# When does HF turn an oxide into its fluoride, and why does the condition contain $p_{\mathrm{HF}}^2/p_{\mathrm{H_2O}}$?

## Question

In one step of an atomic layer deposition cycle I expose a ZrO₂ film to HF that carries some water vapour, and I want to know whether the oxide can be converted to ZrF₄. My first idea was to look at the sign of the standard Gibbs energy $\Delta G^\circ$ of

$$\mathrm{ZrO_2(s)+4\,HF(g)\rightarrow ZrF_4(s)+2\,H_2O(g)},$$

but that sign contains no information about my gas pressures. For a general oxide $\mathrm{MO}_{z/2}$ the condition is supposed to be

$$\frac{p_{\mathrm{HF}}^2}{p_{\mathrm{H_2O}}}>p_0\exp\!\left(\frac{2\Delta G^\circ}{zRT}\right).$$

How does this follow from thermodynamics? Why is the HF pressure squared whatever the value of $z$, and how can a physical boundary contain the arbitrary standard pressure $p_0$? And if the water made by the reaction stays in the chamber, does the conversion limit itself?

## Answer

The inequality states that the Gibbs energy of solids plus gas falls when a little oxide is replaced by fluoride. To derive it, we write that Gibbs energy as a function of the amount converted and find the sign of its slope.

### 1. Premises and conventions

The reaction is

$$\mathrm{MO}_{z/2}(\mathrm s)+z\,\mathrm{HF(g)}\rightarrow \mathrm{MF}_z(\mathrm s)+\tfrac z2\,\mathrm{H_2O(g)},\tag{1}$$

where $z>0$ is the oxidation state of the metal M in both solids. Each side has one M, $z/2$ O, $z$ H and $z$ F, so the equation is balanced. The premises are these.

1. **The solids are pure.** Oxide and fluoride are separate stoichiometric phases. The Gibbs energy of each is its amount times a molar value that depends on temperature alone. Surface, interface and strain energies and the pressure–volume term of the solids are left out of the model.
2. **Reaction (1) is the sole reaction.** The model contains no oxyfluoride, hydrate, solid solution or liquid, and neither solid evaporates.
3. **The gas is an ideal mixture** of HF monomers, H₂O and, optionally, an inert carrier. A species with amount $n_i$ has the partial pressure $p_i=Pn_i/n_{\mathrm g}$, where $P$ is the total pressure and $n_{\mathrm g}$ the total amount of gas.
4. **The second law fixes the direction of change.** A closed system at fixed $T$ and $P$, doing no work other than expansion, changes toward lower Gibbs energy $G$ and is in equilibrium at its minimum. At fixed $T$ and volume, the Helmholtz energy $A$ takes this role.

The standard state of a gas is the pure ideal gas at the pressure $p_0$ and at the temperature $T$ of the process. Reaction quantities are products minus reactants, per mole of M, and $R$ is the molar gas constant. "Converts" means that the fluoride is the equilibrium solid; none of the premises fixes a rate.

### 2. Chemical potentials

For a pure substance at fixed temperature, the chemical potential obeys $d\mu=v\,dp$, with $v$ the molar volume. An ideal gas has $v=RT/p$, so integrating from $p_0$ to $p$ gives

$$\mu(T,p)-\mu^\circ(T)=\int_{p_0}^{p}\frac{RT}{p'}\,dp'=RT\ln\frac{p}{p_0}.$$

In an ideal mixture each species has the chemical potential that it would have as a pure gas at its own partial pressure. Therefore

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p_0}\tag{2}$$

for every gas. By premise 1 the solids have no such logarithmic term:

$$\mu_{\mathrm{ox}}=\mu_{\mathrm{ox}}^\circ(T),\qquad \mu_{\mathrm{fl}}=\mu_{\mathrm{fl}}^\circ(T).\tag{3}$$

The standard Gibbs energy of reaction (1) is the combination

$$\Delta G^\circ=\mu_{\mathrm{fl}}^\circ+\tfrac z2\,\mu_{\mathrm{H_2O}}^\circ-\mu_{\mathrm{ox}}^\circ-z\,\mu_{\mathrm{HF}}^\circ.\tag{4}$$

It is the change in Gibbs energy per mole of M when HF and water are each held at $p_0$. Its sign thus answers your question for that particular gas, and other gases need the logarithms of (2).

### 3. The slope of the Gibbs energy

Start with an amount $n_{\mathrm M}$ of oxide, $n_a$ of HF and $n_b$ of water. Let $\xi$ be the amount of fluoride formed. The stoichiometry of (1) gives

$$n_{\mathrm{ox}}=n_{\mathrm M}-\xi,\quad n_{\mathrm{fl}}=\xi,\quad n_{\mathrm{HF}}=n_a-z\xi,\quad n_{\mathrm{H_2O}}=n_b+\tfrac z2\,\xi,$$

and the amount of carrier is constant. The total Gibbs energy is $G=\sum_i n_i\mu_i$, which with (2) and (3) reads

$$G=n_{\mathrm{ox}}\mu_{\mathrm{ox}}^\circ+n_{\mathrm{fl}}\mu_{\mathrm{fl}}^\circ+\sum_{\text{gases}}n_i\left(\mu_i^\circ+RT\ln\frac{p_i}{p_0}\right).$$

Both the amounts and the partial pressures depend on $\xi$, so the derivative has two kinds of terms. Those from the partial pressures cancel: at fixed $P$ we have $d\ln p_i=dn_i/n_i-dn_{\mathrm g}/n_{\mathrm g}$, and summing over all gases, carrier included,

$$\sum_{\text{gases}}n_i\,d\ln p_i=\sum_{\text{gases}}dn_i-\frac{dn_{\mathrm g}}{n_{\mathrm g}}\sum_{\text{gases}}n_i=dn_{\mathrm g}-dn_{\mathrm g}=0.$$

What remains is each chemical potential multiplied by the rate of change of its amount. We call this slope the reaction Gibbs energy:

$$\Delta_rG\equiv\left(\frac{\partial G}{\partial\xi}\right)_{T,P}=\mu_{\mathrm{fl}}+\tfrac z2\,\mu_{\mathrm{H_2O}}-\mu_{\mathrm{ox}}-z\,\mu_{\mathrm{HF}}.\tag{5}$$

Inserting (2) and (3), and collecting the standard parts with (4),

$$\Delta_rG=\Delta G^\circ+\tfrac z2RT\ln\frac{p_{\mathrm{H_2O}}}{p_0}-zRT\ln\frac{p_{\mathrm{HF}}}{p_0}.$$

Now take the factor $-zRT/2$ out of both logarithmic terms. The HF term leaves $2\ln(p_{\mathrm{HF}}/p_0)$ and the water term leaves $-\ln(p_{\mathrm{H_2O}}/p_0)$. They combine into one logarithm, in which one power of $p_0$ survives:

$$\Delta_rG=\Delta G^\circ-\frac{zRT}{2}\ln\frac{\Pi}{p_0},\qquad \Pi\equiv\frac{p_{\mathrm{HF}}^2}{p_{\mathrm{H_2O}}}.\tag{6}$$

The gas therefore enters through the single quantity $\Pi$, which has the dimension of a pressure.

### 4. The conversion boundary

Define $\Pi^*$ as the value of $\Pi$ at which the slope (6) vanishes. Solving for it gives

$$\Pi^*(T)=p_0\exp\!\left(\frac{2\Delta G^\circ}{zRT}\right).\tag{7}$$

Equivalently $\Delta G^\circ=(zRT/2)\ln(\Pi^*/p_0)$, and putting this back into (6) yields

$$\Delta_rG=-\frac{zRT}{2}\ln\frac{\Pi}{\Pi^*}.\tag{8}$$

By premise 4, $\xi$ increases when $\Delta_rG<0$. The factor $zRT/2$ is positive and the logarithm is an increasing function, so this is equivalent to $\Pi>\Pi^*$:

$$\boxed{\;\frac{p_{\mathrm{HF}}^2}{p_{\mathrm{H_2O}}}>p_0\exp\!\left(\frac{2\Delta G^\circ}{zRT}\right)\;}\tag{9}$$

This is the condition in your question, and it holds under premises 1 to 4. A more negative $\Delta G^\circ$ lowers the threshold, so that less HF suffices at a given water pressure.

To see what kind of boundary this is, let the gas be a reservoir so large that the reaction leaves its partial pressures unchanged. The slope (8) is then independent of $\xi$, and

$$G(\xi)-G(0)=\xi\,\Delta_rG,\qquad 0\le\xi\le n_{\mathrm M}.$$

A linear function with nonzero slope has its minimum at an end of the interval. There are three cases:

- For $\Pi>\Pi^*$ the minimum is at $\xi=n_{\mathrm M}$, and all the solid is fluoride.
- For $\Pi<\Pi^*$ the minimum is at $\xi=0$. The oxide is stable, and any fluoride present is driven back to oxide by the water.
- For $\Pi=\Pi^*$ the Gibbs energy is flat, and the two solids coexist in any proportion.

The equilibrium solid thus switches abruptly at the line

$$p_{\mathrm{HF}}^*=\sqrt{\Pi^*\,p_{\mathrm{H_2O}}}.\tag{10}$$

In a plot of $\ln p_{\mathrm{HF}}$ against $\ln p_{\mathrm{H_2O}}$ this is a straight line of slope $1/2$, with the fluoride above it. Four times as much water requires twice as much HF.

### 5. The square, the factor 2/z and the standard pressure

**The square.** Dividing (1) by $z/2$ gives the reaction per mole of oxygen:

$$\tfrac2z\,\mathrm{MO}_{z/2}+2\,\mathrm{HF}\rightarrow\tfrac2z\,\mathrm{MF}_z+\mathrm{H_2O}.$$

Each oxygen atom leaves in one water molecule and is replaced by two fluorine atoms from two HF molecules, whatever $z$ is. That ratio of two to one produces $p_{\mathrm{HF}}^2/p_{\mathrm{H_2O}}$. The standard Gibbs energy of this rescaled reaction is $2\Delta G^\circ/z$, the quantity in the exponent. Two oxides with different $z$ are therefore ranked in threshold by their Gibbs energy of conversion per oxygen atom.

**The standard pressure.** Choose another standard pressure $p_0'$. By (2), the standard chemical potential of each gas increases by $RT\ln(p_0'/p_0)$, while those of the solids stay the same. Reaction (1) changes the amount of gas by $z/2-z=-z/2$ per mole of M, so

$$\Delta G^{\circ\prime}=\Delta G^\circ-\tfrac z2RT\ln\frac{p_0'}{p_0}.$$

The threshold in the new convention is

$$p_0'\exp\!\left(\frac{2\Delta G^{\circ\prime}}{zRT}\right)=p_0'\,\frac{p_0}{p_0'}\exp\!\left(\frac{2\Delta G^\circ}{zRT}\right)=\Pi^*.$$

The boundary is independent of the convention, provided the $p_0$ in (9) is the one to which $\Delta G^\circ$ refers.

**Dilution.** If both partial pressures are divided by a factor $\lambda$, by pumping or by replacing part of the gas with carrier, then $\Pi$ becomes $\Pi/\lambda$. A gas that converts the oxide stops doing so once $\lambda$ reaches $\Pi/\Pi^*$, although its ratio of HF to water is unchanged. Adding carrier at fixed $p_{\mathrm{HF}}$ and $p_{\mathrm{H_2O}}$ has no effect on (8).

### 6. Dependence on temperature

The standard entropy and enthalpy of reaction are $\Delta S^\circ=-d\Delta G^\circ/dT$ and $\Delta H^\circ=\Delta G^\circ+T\Delta S^\circ$. The quotient rule then gives the Gibbs–Helmholtz relation,

$$\frac{d}{dT}\frac{\Delta G^\circ}{T}=\frac{-T\Delta S^\circ-\Delta G^\circ}{T^2}=-\frac{\Delta H^\circ}{T^2}.$$

Applying it to the logarithm of (7),

$$\frac{d}{dT}\ln\frac{\Pi^*}{p_0}=-\frac{2\Delta H^\circ}{zRT^2}.\tag{11}$$

For an exothermic conversion, $\Delta H^\circ<0$, the threshold rises with temperature, so heating moves a given gas toward the oxide side.

Add the premise that $\Delta H^\circ$ and $\Delta S^\circ$ are constant over the temperatures considered. With $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, equation (6) becomes

$$\Delta_rG=\Delta H^\circ-T\left[\Delta S^\circ+\frac{zR}{2}\ln\frac{\Pi}{p_0}\right].$$

At fixed partial pressures this is linear in $T$. If $\Delta H^\circ$ and the bracket are both negative, it rises through zero at

$$T_\times=\frac{\Delta H^\circ}{\Delta S^\circ+\frac{zR}{2}\ln(\Pi/p_0)}.\tag{12}$$

The fluoride is then stable below $T_\times$ and the oxide above it. For $\Pi=p_0$, equation (12) reduces to $\Delta H^\circ/\Delta S^\circ$, the temperature at which $\Delta G^\circ$ changes sign.

### 7. When the water stays in the chamber

Now admit one dose of gas into a closed chamber with fixed gas volume $V$ and temperature $T$. Call the initial HF pressure $p_a$ and the initial water pressure $p_b$. The quantity to minimise is $A=G-PV$, with $PV=n_{\mathrm g}RT$ and $p_i=n_iRT/V$.

Each gas contributes $n_i(\mu_i-RT)$ to $A$. At fixed volume, (2) gives $n_i\,\partial\mu_i/\partial n_i=RT$, so the derivative of that contribution with respect to $n_i$ is $\mu_i-RT+RT=\mu_i$. Hence $\partial A/\partial\xi$ is the same combination of chemical potentials as (5), and (8) applies with the current pressures

$$p_{\mathrm{HF}}=p_a-\frac{zRT}{V}\,\xi,\qquad p_{\mathrm{H_2O}}=p_b+\frac{zRT}{2V}\,\xi.$$

As $\xi$ grows, HF is consumed and water accumulates. Thus $\Pi$ falls steadily, and it would reach zero if the HF were used up. If the initial gas satisfies (9), the slope of $A$ starts negative, increases steadily and passes through zero once. That point is the minimum of $A$, provided there is enough oxide to reach it.

Let $u$ be the HF pressure there. The water pressure is then $p_b+(p_a-u)/2$, and the condition $\Pi=\Pi^*$ becomes

$$u^2+\frac{\Pi^*}{2}\,u-\Pi^*\left(p_b+\frac{p_a}{2}\right)=0.\tag{13}$$

The product of the two roots is negative, so one root is positive:

$$u=\sqrt{\frac{\Pi^{*2}}{16}+\Pi^*\left(p_b+\frac{p_a}{2}\right)}-\frac{\Pi^*}{4}.\tag{14}$$

At $u=p_a$ the left side of (13) equals $p_a^2-\Pi^*p_b$, which is positive when the initial gas satisfies (9). The positive root therefore lies below $p_a$, as it must if HF has been consumed.

For a flat film of area $\sigma$ and oxide molar volume $v_{\mathrm{ox}}$, the amount converted and the mean thickness of oxide consumed are

$$\xi_{\mathrm{eq}}=\frac{(p_a-u)V}{zRT},\qquad d=\frac{v_{\mathrm{ox}}\,\xi_{\mathrm{eq}}}{\sigma}.\tag{15}$$

If this $\xi_{\mathrm{eq}}$ exceeds $n_{\mathrm M}$, the oxide runs out first and the whole film converts.

**Dry HF.** For $p_b=0$ the initial $\Pi$ is infinite, so some oxide converts for any finite $\Delta G^\circ$, even a positive one. With $r=\Pi^*/p_a$, equation (14) gives the fraction of HF consumed as

$$f=1-\frac{u}{p_a}=1+\frac r4-\sqrt{\frac{r^2}{16}+\frac r2}.$$

For $r\to0$ this tends to 1. For large $r$ the square root expands as $r/4+1-2/r+\dots$, so the leading term of $f$ is $2/r$.

**Is the step self-limiting?** Take this to mean that the amount converted saturates as the dose is increased, while oxide remains. Differentiating (13) with respect to $p_a$ gives $(2u+\Pi^*/2)\,du/dp_a=\Pi^*/2$, and so

$$\frac{du}{dp_a}=\frac{\Pi^*}{4u+\Pi^*},\qquad \frac{d\xi_{\mathrm{eq}}}{dp_a}=\frac{V}{zRT}\,\frac{4u}{4u+\Pi^*}.\tag{16}$$

The first derivative is positive, so $u$ grows with the dose. The second is positive and increases with $u$, so $\xi_{\mathrm{eq}}$ grows ever more steeply until the oxide is gone. Accumulated water stops a given dose, but it produces no saturation with dose. The reservoir of section 4 produces none either, since it converts the whole film. Under premises 1 to 4, equilibrium does not make the conversion self-limiting.

### 8. Numerical illustration: a model of ZrO₂ → ZrF₄

For this pair $z=4$, and (9) reads

$$\frac{p_{\mathrm{HF}}^2}{p_{\mathrm{H_2O}}}>p_0\exp\!\left(\frac{\Delta G^\circ}{2RT}\right).$$

Take $p_0$ = 100000 Pa and the assumed, temperature-independent model parameters $\Delta H^\circ$ = −200 kJ/mol and $\Delta S^\circ$ = −250 J/(mol K). All results below belong to this model and are not data for the real compounds. Let the film be at $T$ = 550 K, in a gas with $p_{\mathrm{HF}}$ = 100 Pa and $p_{\mathrm{H_2O}}$ = 1 Pa.

**Fixed partial pressures.** The standard Gibbs energy is $\Delta G^\circ$ = −62.5 kJ/mol. The exponent in (7) is −6.83, and the threshold is $\Pi^*$ = 108 Pa. The gas has $\Pi$ = 10000 Pa, which is 92.9 times the threshold. Equation (8) gives $\Delta_rG$ = −41.4 kJ/mol, so the model oxide converts.

By (10), the boundary at this water pressure lies at an HF pressure of 10.4 Pa. At the given HF pressure, conversion is favoured up to a water pressure of 92.9 Pa. Diluting the gas by a factor of 1000 lowers $\Pi$ to 10 Pa and makes $\Delta_rG$ positive, at 21.7 kJ/mol. The oxide is then the stable solid, although $\Delta G^\circ$ is still negative.

For the undiluted gas, the temperature dependence is as follows.

| $T$ (K) | $\Delta G^\circ$ (kJ/mol) | $\Pi^*$ (Pa) | $p_{\mathrm{HF}}^*$ (Pa) | $\Delta_rG$ (kJ/mol) | Stable solid |
|---|---|---|---|---|---|
| 450 | −87.5 | 0.835 | 0.914 | −70.3 | fluoride |
| 550 | −62.5 | 108 | 10.4 | −41.4 | fluoride |
| 650 | −37.5 | 3110 | 55.8 | −12.6 | fluoride |
| 750 | −12.5 | 3.67 × 10⁴ | 192 | 16.2 | oxide |

Equation (12) places the crossover at $T_\times$ = 694 K, below the 800 K at which $\Delta G^\circ$ changes sign. Between these two temperatures, as in the last row, the standard Gibbs energy is negative and yet the oxide is stable in this gas.

Compared with the model's boundaries (10) at the four temperatures of the table, the given gas, at the crossing of $p_{\mathrm{HF}}$ = 100 Pa and $p_{\mathrm{H_2O}}$ = 1 Pa in the plot, lies above the first three and below the one for 750 K. On logarithmic axes each boundary is a straight line of slope $1/2$, with the fluoride stable above it and the oxide below. Heating shifts the line upward, and it passes through the given gas at $T_\times$ = 694 K.

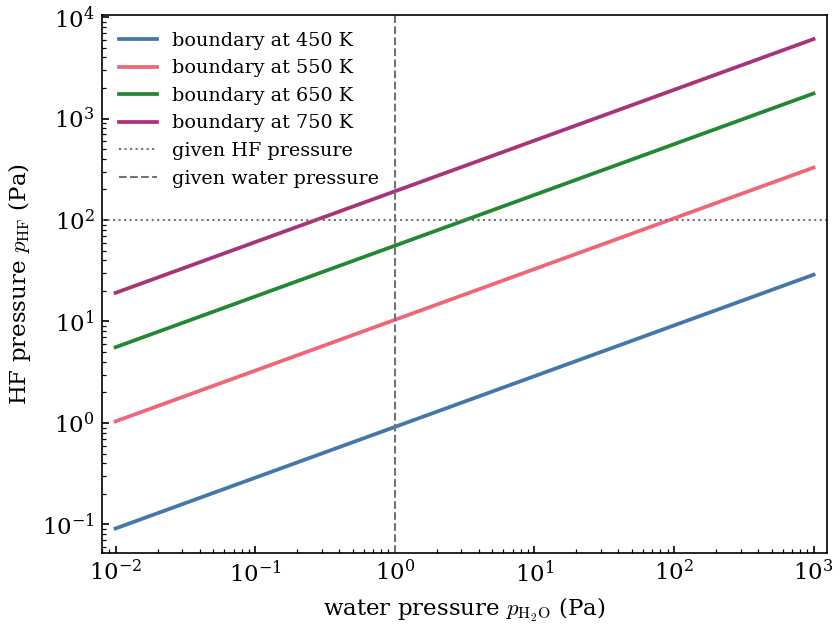

**One closed dose.** Return to 550 K and enclose the same gas in a volume of 1000 cm³, over a film of area 500 cm² and thickness 10 nm. Take an assumed oxide molar volume of 20 cm³/mol. By (14) the HF pressure falls to 51.9 Pa, while the water pressure rises to 25.0 Pa. The reaction stops on the boundary with a fraction 0.481 of the HF consumed. By (15) it has converted 2.63 × 10⁻⁶ mol of oxide, a mean thickness of 1.05 nm.

Doubling the initial HF pressure raises this thickness to 2.61 nm. That is more than twice as much and still less than the film thickness, so the conversion of the model oxide has not saturated with dose, in agreement with (16).